Dear colleague,

The best bias, the greatest cooling power and the efficiency of an ideal normal metal–insulator–superconductor (NIS) junction follow from a model with four states: one pair of electron orbitals in the superconductor. I solve it in closed form, sum it over the pairs of the electrode to obtain the general heat integral of the junction, and compare the two optima. Then I put in numbers for a model of your cooler, with its Al electrodes, AlMn absorber and SiN membrane.

## Premises and signs

I treat the absorber as a normal metal N with a constant density of states and an electron temperature $T_N$. The electrode S is a weak-coupling BCS superconductor with sharp levels, whose quasiparticles are held in equilibrium at $T_S$. Its gap is fixed at the zero-temperature value $\Delta=\pi\exp(-\gamma)\,kT_c=1.764\,kT_c$, where $\gamma$ is Euler's constant, $k$ is Boltzmann's constant and $T_c$ is the critical temperature. The occupations are $f_{N,S}(E)=\phi(E/kT_{N,S})$, with $\phi(y)=1/(\exp y+1)$.

The charge $e$ is positive, energies are measured from the chemical potential of S, and the chemical potential of N lies $eV$ above it. An electron of energy $E$ that leaves N therefore removes the heat $E-eV$. The cooling power $P$ is the heat leaving N per unit time. The current $I$ is positive when electrons pass from N to S, so the source supplies the power $IV$, and the efficiency is $\eta=P/IV$. Tunnelling conserves spin, has an energy-independent amplitude and is treated by the golden rule in lowest order, one electron at a time.

## One pair, four states

Take two time-reversed orbitals, $\uparrow$ and $\downarrow$, of normal-state energy $\xi$. In the basis $|0\rangle,|{\uparrow}\rangle,|{\downarrow}\rangle,|{\uparrow\downarrow}\rangle$ their BCS Hamiltonian is

$$H=\begin{pmatrix}0&0&0&-\Delta\\0&\xi&0&0\\0&0&\xi&0\\-\Delta&0&0&2\xi\end{pmatrix}.$$

With $E=\sqrt{\xi^2+\Delta^2}$ the eigenvalues are $\xi-E$, $\xi$, $\xi$ and $\xi+E$. They are the levels of two independent quasiparticle modes, each costing the energy $E$. The lowest and highest states are

$$\sqrt{w_+}\,|0\rangle+\sqrt{w_-}\,|{\uparrow\downarrow}\rangle,\qquad \sqrt{w_-}\,|0\rangle-\sqrt{w_+}\,|{\uparrow\downarrow}\rangle,\qquad w_\pm=\tfrac12\left(1\pm\frac{\xi}{E}\right).$$

A quasiparticle can thus be created by adding an electron, with squared matrix element $w_+$, or by removing one, with squared matrix element $w_-$. Let $\Gamma$ be the tunnelling rate of one orbital at $\Delta=0$. Each mode then has two channels.

In the first, an electron of energy $E$ leaves N. The forward rate is $\Gamma w_+f_N(E-eV)[1-f_S(E)]$ and the backward rate is $\Gamma w_+[1-f_N(E-eV)]f_S(E)$. The net rate is $\Gamma w_+[f_N(E-eV)-f_S(E)]$, and each event removes the heat $E-eV$.

In the second, an electron enters N at the energy $-E$. It needs a hole there, which has the probability $1-f_N(-E-eV)=f_N(E+eV)$. The net rate is $\Gamma w_-[f_N(E+eV)-f_S(E)]$, and each event removes the heat $E+eV$.

The smallest model is the pair at $\xi=0$, for which $E=\Delta$ and $w_\pm=1/2$. The mean of two pairs at $\pm\xi$ has the same weights, so I keep $E$ general. Adding the two modes gives the cooling power $P_1=\Gamma p(E)$ and the current $I_1$ per pair:

$$p(E)=(E-eV)f_N(E-eV)+(E+eV)f_N(E+eV)-2Ef_S(E),\tag{1}$$

$$I_1=e\Gamma\,[f_N(E-eV)-f_N(E+eV)].\tag{2}$$

The last term of (1) is the heat returned by the quasiparticles of S. It does not contain $V$, so a warm electrode lowers the cooling power without moving the best bias. Also, $P_1$ is even in $V$, while $I_1$ is odd and increasing. Two equal junctions in series, with the absorber between them, therefore share the voltage equally and cool equally.

## The optimum of one pair

Put $y=(E-eV)/kT_N$ and $h(y)=y\,\phi(y)$. The first term of (1) is $kT_N\,h(y)$. The second is $kT_N\,h(2E/kT_N-y)$, which vanishes exponentially as $kT_N/E\to0$ at fixed $y$, as does the second term of (2). I take this limit.

The heat per electron grows with $y$, while the supply of electrons falls. The condition $h'(y)=0$ reads $(y-1)\exp y=1$, and its single solution is

$$y_1=1+W,\qquad h(y_1)=W,$$

where $W=0.278$ is the Lambert function of $\exp(-1)$, defined by $W\exp W=\exp(-1)$. The optimum of the pair is therefore

$$eV=E-y_1kT_N,\qquad P_{1,\max}=\Gamma\,[\,W kT_N-2Ef_S(E)\,].\tag{3}$$

At $T_S=0$ each electron removes $y_1kT_N$ and costs $eV$, so $\eta=y_1kT_N/(E-y_1kT_N)$. For $E=\Delta$ and $kT_N\ll\Delta$ this becomes $\eta=0.725\,T_N/T_c$. The four states thus give a bias below the gap by an amount proportional to $kT_N$, a returned heat activated with the gap, and an efficiency linear in $T_N/T_c$.

## The sum over pairs

Let the electrode have a constant number $\nu$ of pairs per unit $\xi$, for both signs of $\xi$. Summing means applying $2\nu\int_0^\infty d\xi$ to the results per pair. At $\Delta=0$ the integral of the bracket in (2) equals $eV$, which identifies the normal-state resistance through $1/R=2e^2\nu\Gamma$. Hence

$$P=\frac{1}{e^2R}\int_0^\infty p\!\left(\sqrt{\xi^2+\Delta^2}\right)d\xi.\tag{4}$$

Now change variable with $d\xi=N_s\,dE$, where $N_s=|E|/\sqrt{E^2-\Delta^2}$ outside the gap and $N_s=0$ inside it. The identity $\phi(-y)=1-\phi(y)$ moves the second channel to negative energies, and (4) becomes the general statement

$$P=\frac{1}{e^2R}\int_{-\infty}^{\infty}(E-eV)\,N_s(E)\,[f_N(E-eV)-f_S(E)]\,dE.\tag{5}$$

The general integral is thus a sum of four-state models, with no further approximation.

## The optimum at low temperature

Define $t=kT_N/\Delta$, $t_S=kT_S/\Delta$ and $P_0=\Delta^2/e^2R$. Write the bias as $eV=\Delta-u\,kT_N$ and put $\xi=s\sqrt{2\Delta kT_N}$. Then

$$y=u+s^2-\tfrac12ts^4+O(t^2).$$

To leading order in $t$ at fixed $u$, the sums of (1) and (2) are

$$P=P_0\,[\,t^{3/2}g(u)-b\,],\qquad I=\frac{\Delta}{eR}\,t^{1/2}j(u),\tag{6}$$

$$g(u)=\sqrt2\int_0^\infty h(u+s^2)\,ds,\qquad j(u)=\sqrt2\int_0^\infty\phi(u+s^2)\,ds,$$

where $P_0b$ is the returned heat. The exponent $3/2$ has two parts: the number of pairs within $kT_N$ of the gap edge grows as $T_N^{1/2}$, and the cooling power of each grows as $T_N$.

For $u>0$, expand $\phi$ in powers of $\exp(-u-s^2)$ and do the Gaussian integrals. In terms of the polylogarithms

$$L_a(u)=-\mathrm{Li}_a(-\exp(-u))=\sum_{n=1}^\infty\frac{(-1)^{n+1}\exp(-nu)}{n^a},$$

which continue the series to all real $u$, the result is

$$j=\sqrt{\frac\pi2}\,L_{1/2},\qquad g=\sqrt{\frac\pi2}\left(uL_{1/2}+\tfrac12L_{3/2}\right).$$

Since $L_a'=-L_{a-1}$, the slope is $g'=\sqrt{\pi/2}\,(\tfrac12L_{1/2}-uL_{-1/2})$. It vanishes where $L_{1/2}=2uL_{-1/2}$, which gives

$$u_*=0.665,\qquad g_*=g(u_*)=0.594,\qquad j_*=j(u_*)=0.479.$$

This root is the global maximum of $g$. The functions $L_{1/2}$, $L_{-1/2}$ and $L_{-3/2}$ are $2/\sqrt\pi$ times the integrals over $s$ of $\phi$, $\phi(1-\phi)$ and $\phi(1-\phi)(1-2\phi)$, so the first two are positive and $L_{-3/2}<L_{-1/2}$. Hence $g$ rises for $u\le0$, and $g''=\sqrt{\pi/2}\,(uL_{-3/2}-\tfrac32L_{-1/2})$ is negative for $0<u<3/2$. For $u>y_1$, a range that overlaps this one, $g$ falls because $h$ does.

For the returned heat, put $\xi=\Delta\sinh\theta$ in (4) and expand $f_S$ in exponentials. With the modified Bessel functions $K_0$ and $K_2$ and their large-argument expansions,

$$b=\sum_{n=1}^\infty(-1)^{n+1}\left[K_0\!\left(\frac n{t_S}\right)+K_2\!\left(\frac n{t_S}\right)\right]=\sqrt{2\pi t_S}\,\exp\!\left(-\frac1{t_S}\right)\left[1+\tfrac78t_S+O(t_S^2)\right].$$

For $kT_N\ll\Delta$ and $kT_S\ll\Delta$, with each term taken at its leading order, the best bias is therefore $eV=\Delta-0.66\,kT_N$, and

$$P_{\max}=\frac{\Delta^2}{e^2R}\left[0.59\left(\frac{kT_N}{\Delta}\right)^{3/2}-\sqrt{\frac{2\pi kT_S}{\Delta}}\,\exp\!\left(-\frac{\Delta}{kT_S}\right)\right].\tag{7}$$

The efficiency at this bias follows from (6):

$$\eta=\frac{g_*t^{3/2}-b}{j_*t^{1/2}(1-u_*t)}\;\to\;\frac{g_*}{j_*}\,t=0.70\,\frac{T_N}{T_c}.\tag{8}$$

The last form requires both $t\ll1$ and $b\ll g_*t^{3/2}$.

The term $-\tfrac12ts^4$ in $y$ gives the first correction to the cooling term. After an integration by parts it adds to $g$ the amount

$$\tfrac34\sqrt2\,t\int_0^\infty s^2h(u+s^2)\,ds=\tfrac38\sqrt{\frac\pi2}\,t\left(uL_{3/2}+\tfrac32L_{5/2}\right).$$

At $u_*$ this multiplies the first term of (7) by $1+ct$, with $c=0.795$.

## One level against the whole band

To compare (3) with (7), let one level stand for all the thermally active pairs. Give it the energy $E=\Delta+a\,kT_N$ and the rate $\Gamma=\lambda\sqrt{\Delta kT_N}/e^2R$. Its cooling term and current then have the form (6), with $g=\lambda h(u+a)$ and $j=\lambda\phi(u+a)$.

I fix $a$ and $\lambda$ far from the optimum, at large $u$. There the band gives $j\to\sqrt{\pi/2}\,\exp(-u)$ and $g\to(u+\tfrac12)j$, while the level gives $j\to\lambda\exp(-u-a)$ and $g\to(u+a)j$. Matching them yields $a=1/2$ and $\lambda=\sqrt{\pi/2}\,\exp(1/2)$. The level then peaks at $u=\tfrac12+W$, with the height $\lambda W$.

| At the optimum, for $t\to0$ and $T_S=0$ | One level | Whole band |
|---|---|---|
| Bias offset $u$ | 0.778 | 0.665 |
| Power coefficient $g$ | 0.575 | 0.594 |
| Current coefficient $j$ | 0.450 | 0.479 |
| Heat per electron, in units of $kT_N$ | 1.28 | 1.24 |
| $\eta\,T_c/T_N$ | 0.725 | 0.704 |

One level reproduces the peak power and the efficiency to within 5 percent, and it overestimates the bias offset. The differences come from replacing the spread of energies $s^2$ above the edge by a single value.

One level and the whole band are compared in the figure through their power coefficients $g$ as functions of the bias offset $u$, for $t\to0$ and $T_S=0$. The curves merge at large $u$, where I matched them, and the level peaks slightly lower, at $u=0.778$ against $u_*=0.665$ for the band. They separate as the bias approaches and passes the gap at $u=0$, and the level turns from cooling to heating before the band does.

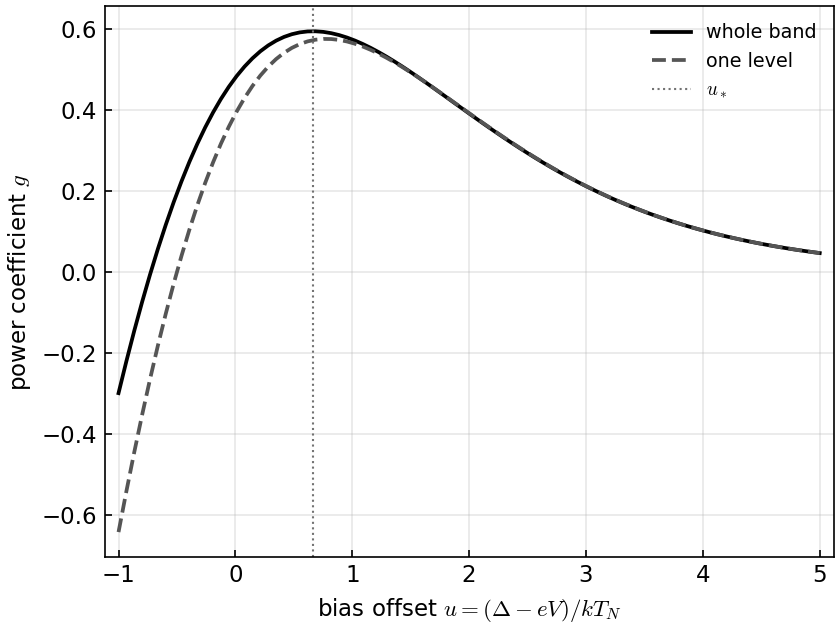

## Numbers for a model of your cooler

I assume a gap of 0.2 meV and a resistance of 500 Ω per junction. These are model parameters, so the results below belong to the model and are not properties of Al, AlMn or SiN. They give $T_c$ = 1.32 K and $P_0$ = 80 pW.

The next table compares (7) with a numerical evaluation of the full integral, for one junction at $T_S=0$ and $eV=\Delta-u_*kT_N$. The efficiency in the last column uses the full sums of (1) and (2).

| $T_N$ (mK) | $V$ (mV) | $P$ from (7) (pW) | $P$ from (5) (pW) | Ratio of (5) to (7) | $1+ct$ | $\eta\,T_c/T_N$ |
|---|---|---|---|---|---|---|
| 30 | 0.198 | 0.0699 | 0.0706 | 1.010 | 1.010 | 0.713 |
| 100 | 0.194 | 0.425 | 0.439 | 1.034 | 1.034 | 0.735 |
| 300 | 0.183 | 2.21 | 2.42 | 1.097 | 1.103 | 0.802 |

At all three temperatures the full integral exceeds (7), and the factor $1+ct$ matches the ratio to within 1 percent.

For the membrane I assume that it shares the temperature $T_N$ with the absorber electrons, and that its supports bring in the heat $\kappa(T_b^4-T_N^4)$ from a bath at $T_b$, with an assumed $\kappa$ = 100 pW/K⁴. With two junctions in series, each at its best bias, the steady state obeys

$$2P_{\max}(T_N,T_S)=\kappa\,(T_b^4-T_N^4).\tag{9}$$

With (7) on the left, that side rises with $T_N$ and the right side falls, so there is at most one solution. For $T_S=T_b$ = 300 mK it is $T_N$ = 101 mK. You would apply 0.388 mV across the two junctions and, by (6), draw 39.9 nA. Each junction then removes 0.400 pW according to (7); the full integral at the same point gives 0.411 pW. The first form of (8) gives an efficiency of 5.16 percent, against 5.40 percent from its limiting form.

By (1) and (2), $P_1+I_1V$ equals $E$ times the net rate of quasiparticle creation. Each electrode therefore receives the heat $P+IV$, here 8.16 pW, or 20 times the heat that its junction takes from the absorber. The premise $T_S=T_b$ requires that this power be carried away. If your electrodes instead settle at 400 mK over the same bath, (9) gives $T_N$ = 132 mK.

Even with no load through the supports, the cooling stops where the two terms of (7) cancel, at

$$kT_N=\Delta\left[\frac{\sqrt{2\pi t_S}}{g_*}\right]^{2/3}\exp\!\left(-\frac{2}{3t_S}\right).$$

The electrode temperature thus sets the floor of the model cooler: 17.6 mK for electrodes at 300 mK, and 70.5 mK for electrodes at 400 mK.